Dear colleague,

Your polysilicon film holds phosphorus at a total concentration of 10²⁰ $\mathrm{cm^{-3}}$ in grains 200 nm across, and you need to know how much of it stays inside the grains once the boundaries have taken their share. The answer is the positive root of a quadratic. I derive it twice, first by counting arrangements and then by balancing atomic jumps, and then put numbers into a model of your film.

## Quantities and result

All concentrations are per unit volume of film, and the boundaries are treated as surfaces without volume.

- $N$ is the total dopant concentration, $N_g$ the part inside the grains and $N_b=N-N_g$ the part on the boundaries.
- $N_L$ is the density of lattice sites in the grains, and $x=N_g/N_L$ is the fraction of them that hold a dopant.
- $S_v$ is the boundary area per volume, and $N_s$ is the number of boundary sites per area. Their product $C=S_vN_s$ is the boundary capacity per volume, and $\theta=N_b/C$ is the filled fraction.
- $E$ is the energy released when a dopant in a grain changes places with a host atom on a boundary site. Positive $E$ favours the boundary. I write $K=e^{E/kT}$.

Each site holds one atom, either dopant or host. For dilute grains, $x\ll1$, the result is

$$K N_g^2+\left(N_L+K S_vN_s-KN\right)N_g-N N_L=0. \qquad (1)$$

The product of the two roots is $-NN_L/K$, which is negative, so there is one positive root:

$$N_g=\frac{-B+\sqrt{B^2+4KNN_L}}{2K},\qquad B=N_L+K(C-N). \qquad (2)$$

This root is physically admissible. Call the left side of (1) $P(N_g)$. Then $P(0)=-NN_L<0$ and $P(N)=KCN>0$, so the root lies between $0$ and $N$. If $N>C$, then also $P(N-C)=-CN_L<0$, so the root lies above $N-C$. The boundaries are therefore never asked to hold more than their capacity.

## First derivation: counting arrangements

Take a volume $V$ of film. It has $M_g=N_LV$ grain sites and $M_b=CV$ boundary sites. With $n_g$ dopants in the grains and $n_b$ on the boundaries, the number of distinct arrangements is

$$W=\binom{M_g}{n_g}\binom{M_b}{n_b}.$$

For large numbers, Stirling's formula gives, for $M$ sites with filled fraction $p$,

$$\ln\binom{M}{pM}\simeq -M\left[p\ln p+(1-p)\ln(1-p)\right].$$

Measure energy from the state with all dopants in the grains. The energy is then $-En_b$, and the free energy per volume is

$$\begin{aligned} f={}&-EN_b+kTN_L\left[x\ln x+(1-x)\ln(1-x)\right]\\ &+kTC\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]. \end{aligned}$$

At fixed temperature and fixed total dopant, equilibrium minimises $f$. Moving dopant to the boundary raises $N_b$ and lowers $N_g$ by the same amount, so $d\theta/dN_b=1/C$ and $dx/dN_b=-1/N_L$. Hence

$$\frac{df}{dN_b}=-E-kT\ln\frac{x}{1-x}+kT\ln\frac{\theta}{1-\theta}.$$

Setting this to zero gives the division law

$$\frac{\theta}{1-\theta}=K\,\frac{x}{1-x}. \qquad (3)$$

The stationary point is a minimum, because

$$\frac{d^2f}{dN_b^2}=kT\left[\frac{1}{N_Lx(1-x)}+\frac{1}{C\theta(1-\theta)}\right]>0.$$

It is also the single minimum, since a function with positive curvature throughout its range has at most one stationary point. One does exist for $N<N_L$: the slope tends to $-\infty$ as the boundaries empty, and to $+\infty$ as either the boundaries fill or the grains empty.

Now use $x\ll1$ and replace $1-x$ by $1$ in (3). Solving for $\theta$ gives

$$\theta=\frac{KN_g}{N_L+KN_g}. \qquad (4)$$

Dopant conservation, $N=N_g+C\theta$, becomes

$$N=N_g+\frac{CKN_g}{N_L+KN_g}.$$

Multiply by $N_L+KN_g$:

$$NN_L+KNN_g=N_LN_g+KN_g^2+KCN_g.$$

Collecting everything on the right-hand side, and writing $C=S_vN_s$, gives (1).

## Second derivation: balancing jumps

This time I use no entropy and minimise nothing. I follow the dopant as it jumps on and off the boundary.

Let each boundary site be linked to $z$ neighbouring grain sites. A dopant and a host atom can change places across a link. Starting with the dopant on the grain side, the exchange must climb a barrier $Q$. Starting with the dopant on the boundary side, it begins lower by $E$ and passes over the same barrier top, so it must climb $Q+E$. With a common attempt frequency $\nu$, the two exchange rates are

$$r_{\rm in}=\nu e^{-Q/kT},\qquad r_{\rm out}=\nu e^{-(Q+E)/kT},\qquad \frac{r_{\rm in}}{r_{\rm out}}=K.$$

An inward jump needs a dopant on the grain site and a host atom on the boundary site. If the occupations of the two sites are uncorrelated and the grain is uniformly doped, a link is ready for this with probability $x(1-\theta)$. It is ready for an outward jump with probability $\theta(1-x)$. There are $zC$ links per volume, so

$$\frac{dN_g}{dt}=zC\left[r_{\rm out}\,\theta(1-x)-r_{\rm in}\,x(1-\theta)\right].$$

For $x\ll1$, again put $1-x\to1$. Let $w=z\,r_{\rm out}$, the rate at which one trapped dopant escapes. Then

$$\frac{dN_g}{dt}=w\left[C\theta-Kx\,(C-C\theta)\right].$$

Insert $C\theta=N-N_g$ and $x=N_g/N_L$:

$$\begin{aligned} \frac{dN_g}{dt}&=w\left[N-N_g-\frac{KN_g}{N_L}\,(C-N+N_g)\right]\\ &=-\frac{w}{N_L}\left[KN_g^2+(N_L+KC-KN)N_g-NN_L\right]. \end{aligned}$$

The bracket is the left side of (1). In this picture the quadratic is the net jump rate itself, up to a factor, and the division stops changing when the quadratic vanishes.

The rate equation also shows that the film reaches the positive root. Call the roots $g_+>0$ and $g_-<0$. Then

$$\frac{dN_g}{dt}=-\frac{wK}{N_L}(N_g-g_+)(N_g-g_-).$$

For any $N_g\ge0$ the last factor is positive. So $N_g$ rises when it is below $g_+$ and falls when it is above. Separating variables gives

$$\frac{N_g-g_+}{N_g-g_-}=A\,e^{-\lambda t},\qquad \lambda=\frac{wK(g_+-g_-)}{N_L}=\frac{w}{N_L}\sqrt{B^2+4KNN_L}.$$

If all the dopant starts inside the grains, $A=(N-g_+)/(N-g_-)$. As $t$ grows the right side vanishes and $N_g\to g_+$, which is (2).

## Numbers for a model of your film

I represent the grains as space-filling cubes of edge $L$. Each cube has six faces and shares each with one neighbour, so $S_v=3L^2/L^3=3/L$. For 200 nm this is 1.50 × 10⁵ $\mathrm{cm^{-1}}$.

The anneal is at 1073 K. The remaining parameters are assumed, so the results below belong to the model and are not measurements of phosphorus in silicon:

- assumed lattice site density $N_L$: 5 × 10²² $\mathrm{cm^{-3}}$
- assumed boundary site density $N_s$: 10¹⁵ $\mathrm{cm^{-2}}$
- assumed energy $E$: 0.5 eV

They give $K=$ 223 and a boundary capacity $C=$ 1.50 × 10²⁰ $\mathrm{cm^{-3}}$. Equation (2) then gives $N_g=$ 6.59 × 10¹⁹ $\mathrm{cm^{-3}}$. The boundaries hold 34.1 percent of the dopant, and 22.7 percent of their sites are filled. Near this division, a small disturbance decays at 1.81 times the escape rate $w$.

The table places your film between a lower and a higher doping level, with all other parameters unchanged.

| $N$ ($\mathrm{cm^{-3}}$) | $N_g$ ($\mathrm{cm^{-3}}$) | Share on boundaries (%) | Boundary sites filled (%) |
|---|---|---|---|
| 10¹⁹ | 6.05 × 10¹⁸ | 39.5 | 2.63 |
| 10²⁰ | 6.59 × 10¹⁹ | 34.1 | 22.7 |
| 10²¹ | 8.80 × 10²⁰ | 12.0 | 79.7 |

As doping rises, the boundaries fill up while their share of the dopant falls. The two limits of (2) explain the trend. For small $N$, (4) reduces to $\theta\simeq KN_g/N_L$, and conservation gives

$$\frac{N_g}{N}\to\frac{N_L}{N_L+KC},$$

a fixed proportion. When $KN_g\gg N_L$, (4) gives $\theta\to1$, and $N_g\to N-C$: the boundaries keep a fixed amount, and further dopant goes into the grains. Applied to your film, the fixed proportion would put 59.9 percent of the dopant in the grains, whereas (2) gives 65.9 percent. The difference is the effect of saturation.

At what doping do the boundaries stop taking a fixed proportion of the dopant? The plot shows $N_b=N-N_g$ from (2) against $N$, together with its two limits, for grains of 200 nm at 1073 K, with $N_L$, $N_s$ and $E$ held at the values listed above. The limits cross at $N=$ 3.74 × 10²⁰ $\mathrm{cm^{-3}}$, but the curve bends away from the fixed proportion well before that, and your film already lies slightly below the proportional line.

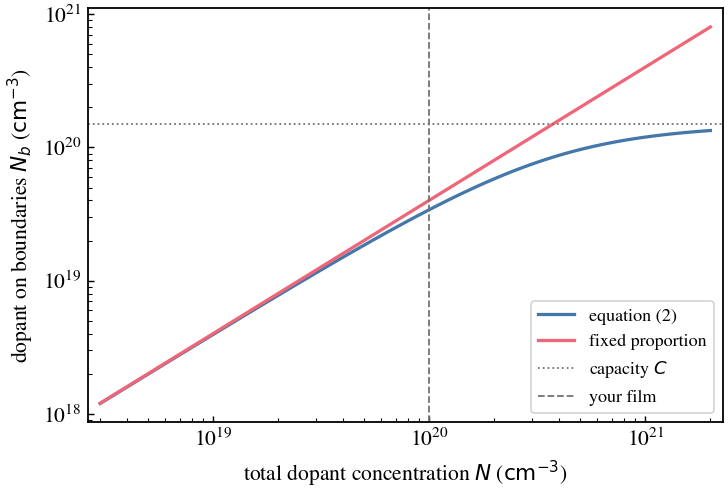

The dilute step can be checked in the same model. Keeping $1-x$ in (3) gives $\theta=KN_g/[N_L+(K-1)N_g]$, and conservation then yields

$$(K-1)N_g^2+\left[N_L+KC-(K-1)N\right]N_g-NN_L=0. \qquad (5)$$

For your film, the positive root of (5) is lower than that of (1) by 0.038 percent.

If you can measure $N_g$ at several values of $N$ after anneals at one temperature, (4) can be arranged as a straight line:

$$\frac{1}{N-N_g}=\frac1C+\frac{N_L}{KC}\,\frac1{N_g}.$$

Plot the left side against $1/N_g$. The intercept gives the capacity $C$, and the intercept divided by the slope gives $K/N_L$. The anneals must leave $S_v$ unchanged, since $C$ contains it.

## What each route assumes

**Both routes** assume that:

- every dopant is either on a grain site or on a boundary site, with none lost from the film or bound in clusters or precipitates;
- all boundary sites are alike and hold one atom each;
- $E$ is the same at every doping level and every filling, so dopants do not interact beyond competing for sites;
- the grain structure, and with it $S_v$, stays fixed;
- the grains are dilute, $N_g\ll N_L$. Equation (5) removes this last premise.

**The counting route** also assumes that the film has reached equilibrium at temperature $T$, and that the numbers of sites and dopants are large enough for Stirling's formula. Moving a dopant to the boundary must change the free energy by $-E$ apart from the entropy of arrangement. A change in vibrational entropy would add a factor to $K$. This route needs no jump path, barrier or attempt frequency, and it gives no time scale.

**The jump route** also assumes direct exchange across links, one barrier top shared by both directions, and one attempt frequency. Unequal frequencies would multiply $K$ by their ratio. It takes the occupations of neighbouring sites as uncorrelated. It also takes each grain as uniformly doped at every moment, so the time law requires mixing inside a grain to be fast compared with exchange at its boundary. It does not presuppose equilibrium: the film approaches the division (2) from any starting division. The barrier $Q$, the link number $z$ and the frequency $\nu$ set the pace through $w$ and cancel from the final division.